\section*{Comments on the interaction shift of a filled conduction band}

\paragraph{On ``the conduction-band minimum is lowered''.}
For $\beta$-Ga$_2$O$_3$:Si, take $n=$ 10²⁰~cm$^{-3}$ conduction electrons, one per donor. The model has one isotropic parabolic band with two spin states, at zero temperature. The donors form a uniform positive background, which cancels the average electrostatic energy of the electrons. Bloch overlaps are set to one, and the valence energies are held fixed.

SI units are used, with $e>0$ and $\varepsilon=\varepsilon_s\varepsilon_0$. The downward shift of the conduction state at wave vector $\mathbf k$ is called $D(k)$, so its self-energy is $-D(k)$. With the valence edge fixed, $D(0)$ is the narrowing of the gap between the band edges:
\begin{equation}
D(0)=\frac{e^2k_F}{2\pi^2\varepsilon}
+\frac{e^2\kappa}{8\pi\varepsilon}
\left[1-\frac4\pi\arctan\frac{k_F}{\kappa}\right].
\label{edge}
\end{equation}
Here $k_F=(3\pi^2n)^{1/3}$, and $\kappa$ is the Thomas--Fermi wave number.

\paragraph{On ``screened''.}
A slowly varying potential energy $W$ changes the electron density by $-gW$, where $g$ is the density of states at the Fermi level. The bare interaction $v(q)=e^2/(\varepsilon q^2)$ therefore becomes $W=v-vgW$, which gives
\begin{equation}
W(q)=\frac{e^2}{\varepsilon(q^2+\kappa^2)},\qquad
\kappa^2=\frac{e^2g}{\varepsilon}
=\frac{e^2mk_F}{\pi^2\hbar^2\varepsilon}.
\end{equation}
The last step uses $g=mk_F/(\pi^2\hbar^2)$ for the parabolic band. The model applies this static form at every $q$.

\paragraph{On the two terms and the sign of the bracket.}
Exchange couples an electron to occupied states of its own spin. At $k=0$ these fill a ball centred on the electron's wave vector:
\begin{equation}
D_x(0)=\int_{p<k_F}\frac{d^3p}{(2\pi)^3}\,W(p)
=\frac{e^2}{2\pi^2\varepsilon}
\left(k_F-\kappa\arctan\frac{k_F}{\kappa}\right).
\label{xzero}
\end{equation}
The Coulomb hole is the electron's energy in the potential of the charge it repels. That charge grows in proportion to the inserted charge, so the work of insertion carries a factor $1/2$:
\begin{equation}
D_h=-\frac12\lim_{r\to0}
\frac{e^2}{4\pi\varepsilon}\,\frac{e^{-\kappa r}-1}{r}
=\frac{e^2\kappa}{8\pi\varepsilon}.
\label{hole}
\end{equation}
The sum of (\ref{xzero}) and (\ref{hole}) is (\ref{edge}). The bracket in (\ref{edge}) joins the Coulomb hole to the loss of exchange by screening. It is negative when $k_F>\kappa$, although $D_h$ itself is positive.

\paragraph{On the numbers.}
The static dielectric constant is $\varepsilon_s=$ 10.2 (compiled value for the $a^*$ direction, Gopalan 2020), used here as a scalar. The effective mass is assumed to be $m=$ 0.3~$m_e$. Then $k_F=$ 1.44~nm$^{-1}$ and $\kappa=$ 1.01~nm$^{-1}$, so the bracket is negative here. The energies below belong to this model.

\paragraph{A wrong attempt: the shift at the Fermi wave vector.}
\emph{This attempt is wrong, and so is its answer.} The quantity wanted is $D(k_F)$, which enters the energy of a vertical transition into the conduction state at $k_F$.

\begin{quote}
The interaction moves the conduction band down. Its shape is kept, so every state moves by the same amount as the minimum:
\begin{equation}
D(k_F)=D(0).
\label{wrong}
\end{equation}
Equation (\ref{edge}) then gives $D(k_F)=$ 113~meV. \emph{(Wrong.)}
\end{quote}

\paragraph{The symptom.}
Let $\kappa\to0$ at fixed $k_F$. The Coulomb hole vanishes, and bare exchange remains. Its energy per volume is
\begin{equation}
u_x=-\int_{p<k_F}\frac{d^3p}{(2\pi)^3}
\int_{p'<k_F}\frac{d^3p'}{(2\pi)^3}\,
\frac{e^2}{\varepsilon|\mathbf p-\mathbf p'|^2},
\end{equation}
where the two spins cancel the factor $1/2$ for counting pairs. A thin shell of states added at the Fermi surface can enter through $\mathbf p$ or through $\mathbf p'$. The two contributions are equal, and the shell holds two electrons per orbital state, so
\begin{equation}
\frac{du_x}{dn}=-D_x(k_F).
\label{test}
\end{equation}
A rigid shift fails this test. It would give $u_x=-nD_x(0)/2$ with $D_x(0)\propto n^{1/3}$, hence
\begin{equation}
-\frac{du_x}{dn}=\frac12\cdot\frac43\,D_x(0)=\frac23\,D_x(0).
\end{equation}
The attempt assigns $D_x(0)$ to the same added electron. The two values disagree.

\paragraph{The faulty line.}
The fault is (\ref{wrong}). The Coulomb hole (\ref{hole}) does not depend on $k$, but exchange does. Seen from $k=0$, the occupied states fill the ball of radius $k_F$ around the electron's own wave vector. Seen from the Fermi surface, a ball of equal volume lies to one side and reaches out to a distance $2k_F$. The part of the centred ball that is lost is replaced by an equal volume farther away. Since $W(q)$ falls with $q$, it follows that $D_x(k_F)<D_x(0)$.

\paragraph{The mended derivation.}
Let $|\mathbf k|=k_F$ and write an occupied wave vector as $\mathbf k+\mathbf t$. The condition $|\mathbf k+\mathbf t|<k_F$ means $\cos\theta<-t/(2k_F)$, where $\theta$ is the angle between $\mathbf k$ and $\mathbf t$. The allowed solid angle is $2\pi[1-t/(2k_F)]$ for $0<t<2k_F$. Hence
\begin{equation}
D_x(k_F)=\frac{e^2}{4\pi^2\varepsilon}
\int_0^{2k_F}\frac{t^2}{t^2+\kappa^2}
\left(1-\frac{t}{2k_F}\right)dt .
\end{equation}
The two parts of the integral are
\begin{equation}
\int_0^{2k_F}\frac{t^2\,dt}{t^2+\kappa^2}
=2k_F-\kappa\arctan\frac{2k_F}{\kappa},
\end{equation}
\begin{equation}
\frac1{2k_F}\int_0^{2k_F}\frac{t^3\,dt}{t^2+\kappa^2}
=k_F-\frac{\kappa^2}{4k_F}
\ln\left(1+\frac{4k_F^2}{\kappa^2}\right).
\end{equation}
Subtracting them and adding the Coulomb hole gives
\begin{equation}
D(k_F)=\frac{e^2}{4\pi^2\varepsilon}
\left[k_F-\kappa\arctan\frac{2k_F}{\kappa}
+\frac{\kappa^2}{4k_F}
\ln\left(1+\frac{4k_F^2}{\kappa^2}\right)\right]
+\frac{e^2\kappa}{8\pi\varepsilon}.
\label{right}
\end{equation}
For $\kappa\to0$ this becomes $e^2k_F/(4\pi^2\varepsilon)$, half of $D_x(0)$ in the same limit. The bare exchange energy is $u_x=-e^2k_F^4/(16\pi^4\varepsilon)$, and its derivative with respect to $n=k_F^3/(3\pi^2)$ is $-e^2k_F/(4\pi^2\varepsilon)$. The test (\ref{test}) is now met.

\paragraph{The size of the error.}
In the model, exchange contributes 42.2~meV at $k=0$ and 26.2~meV at $k_F$. The Coulomb hole adds 71.2~meV to each. The correct shift is therefore $D(k_F)=$ 97.4~meV, against the 113~meV of the attempt. The difference is
\begin{equation}
\begin{aligned}
\delta&=D(0)-D(k_F)\\
&=\frac{e^2}{4\pi^2\varepsilon}
\left[k_F-2\kappa\arctan\frac{k_F}{\kappa}
+\kappa\arctan\frac{2k_F}{\kappa}
-\frac{\kappa^2}{4k_F}
\ln\left(1+\frac{4k_F^2}{\kappa^2}\right)\right].
\end{aligned}
\end{equation}
It amounts to 16.0~meV, or 16.4\% of the correct shift. The attempt places the conduction state at $k_F$, and with it the vertical transition energy, too low by this amount.

How does the shift change between the band minimum and the Fermi wave vector? The figure shows $D(k)$ at $n=$ 10²⁰~cm$^{-3}$, $\varepsilon_s=$ 10.2 and $m=$ 0.3~$m_e$, with the exchange part found by integrating $W$ over the occupied states as seen from each $k$. The curve leaves the rigid shift of the attempt and falls all the way to $k_F$, where it lies lower by $\delta$, while the Coulomb hole stays constant.

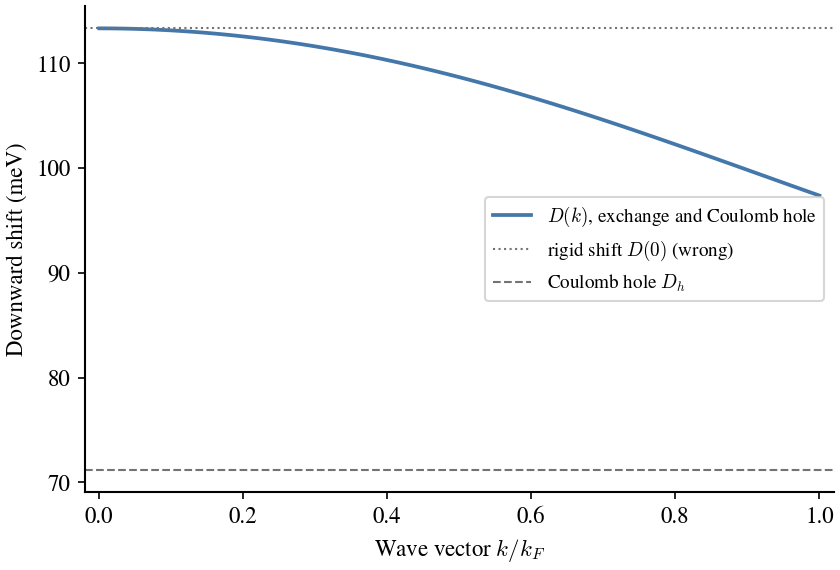

The same $\delta$ widens the occupied part of the band. Its width is $\hbar^2k_F^2/(2m)=$ 262~meV without the interaction and 278~meV with it. Equation (\ref{edge}) gives the shift of the minimum, and (\ref{right}) gives the shift at the Fermi wave vector.